# Midpoint references in multilevel DRAM sensing

## Result and conventions

- $M$ equally likely bitline levels $V_j = jV_{\rm fs}/(M-1)$, $j=0,\dots,M-1$, span $V_{\rm fs}$.
- Half the level spacing is the nominal margin:
$$h=\frac{V_{\rm fs}}{2(M-1)} .$$
- $\sigma$ is the total standard deviation of the bitline voltage relative to the reference. The noise is Gaussian, has zero mean and does not depend on the level.
- $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ is the normal density and $Q(x)=\int_x^\infty\varphi(t)\,dt$ its upper tail. Hence $Q'=-\varphi$.
- Scaled margin: $x=h/\sigma$.

With each reference midway between its two neighbouring levels, the level error probability is
$$P_0=2\left(1-\frac1M\right)Q(x).$$

**Assumption examined:** the references sit at the midpoints. It is dropped below; all other premises stay until stated otherwise.

## Where the assumption enters

Place reference $k$ ($k=1,\dots,M-1$) at
$$r_k=V_{k-1}+h+\delta_k,\qquad |\delta_k|<h .$$
Positive $\delta_k$ means a reference that is too high. The bound on $\delta_k$ keeps the references in order. The sense amplifier reports level $j$ when the bitline lies between $r_j$ and $r_{j+1}$; the lowest and highest levels have one reference each.

Two errors belong to reference $k$:

- Level $k-1$ is read too high when its noise exceeds $h+\delta_k$. Probability: $Q\big((h+\delta_k)/\sigma\big)$.
- Level $k$ is read too low when its noise falls below $-(h-\delta_k)$. Probability: $Q\big((h-\delta_k)/\sigma\big)$.

An inner level has two error events. They exclude each other, so their probabilities add. Each level has weight $1/M$. With $u_k=\delta_k/\sigma$,
$$P=\frac1M\sum_{k=1}^{M-1}\big[Q(x+u_k)+Q(x-u_k)\big].$$

The midpoint assumption sets every $u_k=0$. All $2(M-1)$ tails then have the same argument, and the sum collapses to $P_0$. This is the step that needs the assumption.

## First correction

Expand one pair of tails in $u$. The odd powers cancel:
$$Q(x+u)+Q(x-u)=2Q(x)+u^2Q''(x)+\frac{u^4}{12}Q''''(x)+\dots$$
The derivatives follow from $\varphi'=-x\varphi$:
$$Q''=x\varphi,\qquad Q''''=(x^3-3x)\varphi .$$
Insert the quadratic term in the sum:
$$\boxed{\;\Delta P_1=\left(1-\frac1M\right)\overline{u^2}\,x\,\varphi(x),\qquad \overline{u^2}=\frac1{M-1}\sum_{k=1}^{M-1}\frac{\delta_k^2}{\sigma^2}\;}$$

Divide by $P_0$:
$$\frac{\Delta P_1}{P_0}=\frac{\overline{u^2}}{2}\,\frac{x\,\varphi(x)}{Q(x)} .$$

Consequences:

- The correction is quadratic in the displacement. Doubling every $\delta_k$ multiplies it by 4.
- It is positive whatever the signs of the $\delta_k$, provided at least one is nonzero.
- The errors of the two neighbours change at first order, by $\mp u\varphi(x)$. Equal weights cancel these changes in the mean.

### Which parameter must be small

For two levels, $M=2$ and $u=\delta/\sigma$, differentiate the full probability:
$$\frac{dP}{du}=\frac12\big[\varphi(x-u)-\varphi(x+u)\big]=\varphi(x)\,e^{-u^2/2}\sinh(xu).$$
Integrate from the midpoint:
$$P-P_0=\varphi(x)\int_0^u e^{-t^2/2}\sinh(xt)\,dt .$$
The slope has the sign of $u$, so the midpoint gives the least error under these premises. Replacing the integrand by $xt$ recovers $\Delta P_1=\tfrac12u^2x\varphi(x)$. That replacement requires both $|u|\ll1$ and
$$x|u|=\frac{h|\delta|}{\sigma^2}\ll1 .$$
For $x>1$ the second condition is the stricter one: a displacement small against $\sigma$ need not be small enough.

The tail bound
$$Q(x)<\int_x^\infty\frac tx\,\varphi(t)\,dt=\frac{\varphi(x)}x\qquad(x>0)$$
gives $x\varphi/Q>x^2$. The relative first correction therefore exceeds $\tfrac12(h\delta/\sigma^2)^2$.

## Size in the two-level cell

Given: $M=2$ and a total bitline span of 160 mV. The nominal margin is $h=$ 80 mV.

Assumed for the model: total deviation $\sigma=$ 16 mV and reference displacement $\delta=$ 2 mV. The error probabilities below are results of this model.

| Quantity | Value |
|---|---|
| $x=h/\sigma$ | 5 |
| $u=\delta/\sigma$ | 0.125 |
| $xu=h\delta/\sigma^2$ | 0.625 |
| Midpoint error $P_0=Q(x)$ | 2.87 × 10⁻⁷ |
| First correction $\Delta P_1$ | 5.81 × 10⁻⁸ |
| $\Delta P_1/P_0$ | 20.3 % |
| Next term, relative to $P_0$ | 0.580 % |
| Full rise $P/P_0-1$ | 20.8 % |

The next term is $\tfrac1{24}u^4(x^3-3x)\varphi(x)$. The full rise comes from the two tails without expansion.

**Compare with the margin.** The smaller distance from a level to the reference is $h-\delta=$ 78 mV, a loss of 2.50 %. The error probability rises by the larger percentage in the table.

**Vary the displacement.** Keep $h$ and $\sigma$:

| $\delta$ / mV | $h\delta/\sigma^2$ | First correction / % | Full rise / % |
|---|---|---|---|
| 1 | 0.312 | 5.06 | 5.10 |
| 2 | 0.625 | 20.3 | 20.8 |
| 4 | 1.25 | 81.0 | 90.7 |

The first correction lies below the full rise in all three rows. In the last row it misses 10.6 % of that rise.

The first correction follows the full rise closely at small displacements, then falls increasingly below it as $\delta$ grows. Both are plotted relative to $P_0$ for the two-level cell, with $h=$ 80 mV and $\sigma=$ 16 mV held fixed.

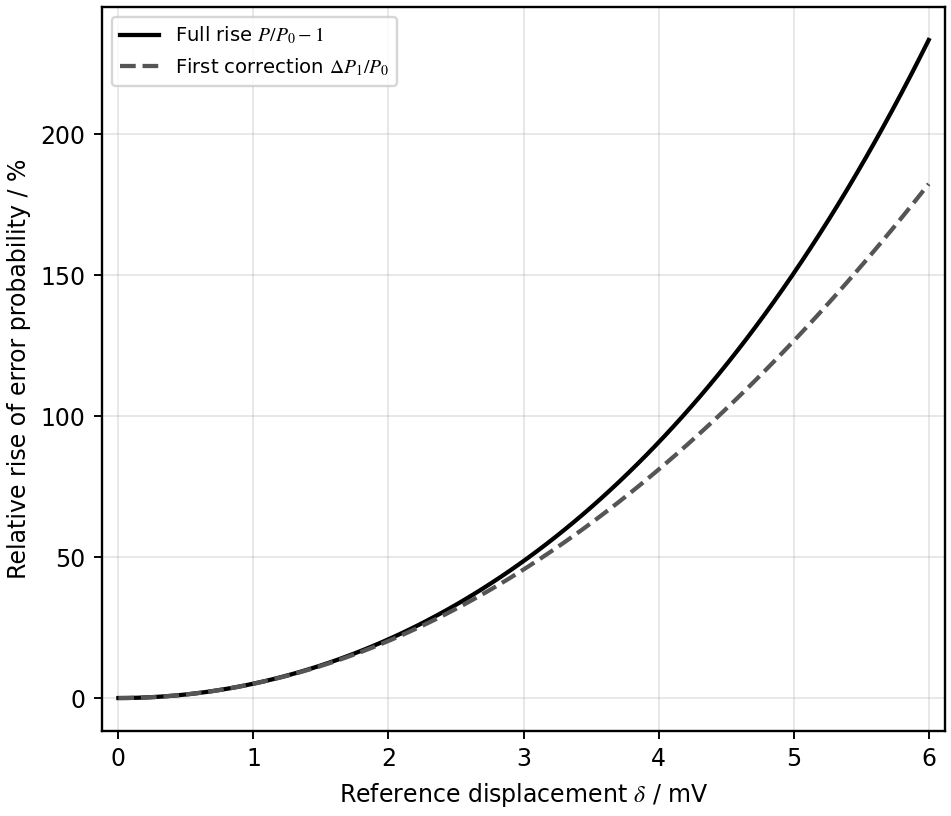

## Turning the correction into a tolerance

Let the permitted relative rise of the error probability be $\eta$. Solve the first correction for the displacement:
$$|\delta|_{\max}=\sigma\sqrt{\frac{2\eta\,Q(x)}{x\,\varphi(x)}} .$$
For $\eta=$ 10 %, this gives 1.405 mV in the model cell. Solving the full two-tail expression gives 1.395 mV. The estimate from the first correction is slightly too generous here, since it omits a positive remainder.

## Two equivalent descriptions

**Lost margin.** Keep the reference centred, but reduce $h$ by a small $\Delta h$. The error rises by $\varphi(x)\Delta h/\sigma$ to first order. Equating this to $\Delta P_1$ for $M=2$ gives
$$\Delta h=\frac{h\,\delta^2}{2\sigma^2} .$$
In the model cell $\Delta h=$ 0.625 mV. This is less than $\delta$ because one level gains the distance that the other loses.

**Added variance.** Let $\delta$ instead vary from one sense amplifier to another as an independent Gaussian with zero mean and standard deviation $s$. For $M=2$, the upper level fails when $\delta-n>h$, where $n$ is its noise. The difference $\delta-n$ has variance $\sigma^2+s^2$. By symmetry the lower level has the same error probability, so the population mean is
$$\overline P=Q\!\left(\frac{h}{\sqrt{\sigma^2+s^2}}\right)=Q(x)+\frac{s^2}{2\sigma^2}\,x\,\varphi(x)+\dots$$
The quadratic term is that of a fixed displacement with $\delta^2=s^2$. Two bookkeeping rules follow:

- A zero-mean random displacement already included in the total $\sigma$ must not be added again as $\delta$.
- A fixed displacement may be added to $\sigma$ in quadrature to this order. Its higher terms differ.

## What the cancellation needs

The absence of a linear term rests on equal level weights. For two levels, let the upper one occur with probability $p$:
$$P=(1-p)\,Q(x+u)+p\,Q(x-u),$$
$$P=Q(x)+(2p-1)\,u\,\varphi(x)+\frac{u^2}{2}\,x\,\varphi(x)+\dots$$

At $u=0$ the result is $Q(x)$ for every $p$. Away from the midpoint, $p\ne\tfrac12$ brings in a linear term. Its sign depends on the direction of the displacement: a high reference harms the upper level.

With an assumed $p=$ 0.6 and the same upward displacement:

- the linear term is 13.0 % of $P_0$;
- the quadratic term remains 20.3 % of $P_0$;
- the full rise is 34.6 %.

Setting $dP/du=0$ gives $p\,e^{xu}=(1-p)\,e^{-xu}$, hence the reference displacement of least error:
$$\delta_*=\frac{\sigma^2}{2h}\ln\frac{1-p}{p} .$$
For this $p$ it is −0.649 mV. The minus sign means a lower reference, which protects the more frequent upper level. For $p=\tfrac12$ the formula returns the midpoint.

## More levels in the same span

Hold $V_{\rm fs}$, $\sigma$ and the common magnitude $|\delta_k|=\delta$ fixed. Then $x$ falls as $1/(M-1)$. The relative correction contains $x\varphi/Q$, whose logarithmic derivative is
$$\frac{d}{dx}\ln\frac{x\varphi}{Q}=\frac1x-x+\frac{\varphi}{Q}>\frac1x>0,$$
by the tail bound above. The relative correction thus decreases as levels are added.

For four levels in the model span:

| Quantity | $M=2$ | $M=4$ |
|---|---|---|
| Nominal margin / mV | 80 | 26.7 |
| $P_0$ | 2.87 × 10⁻⁷ | 0.0717 |
| $\Delta P_1$ | 5.81 × 10⁻⁸ | 0.00194 |
| $\Delta P_1/P_0$ / % | 20.3 | 2.71 |

The relative correction is smaller at $M=4$, yet the absolute correction is larger. The reduced margin has raised $P_0$ itself. A small percentage correction therefore does not by itself indicate a low error probability.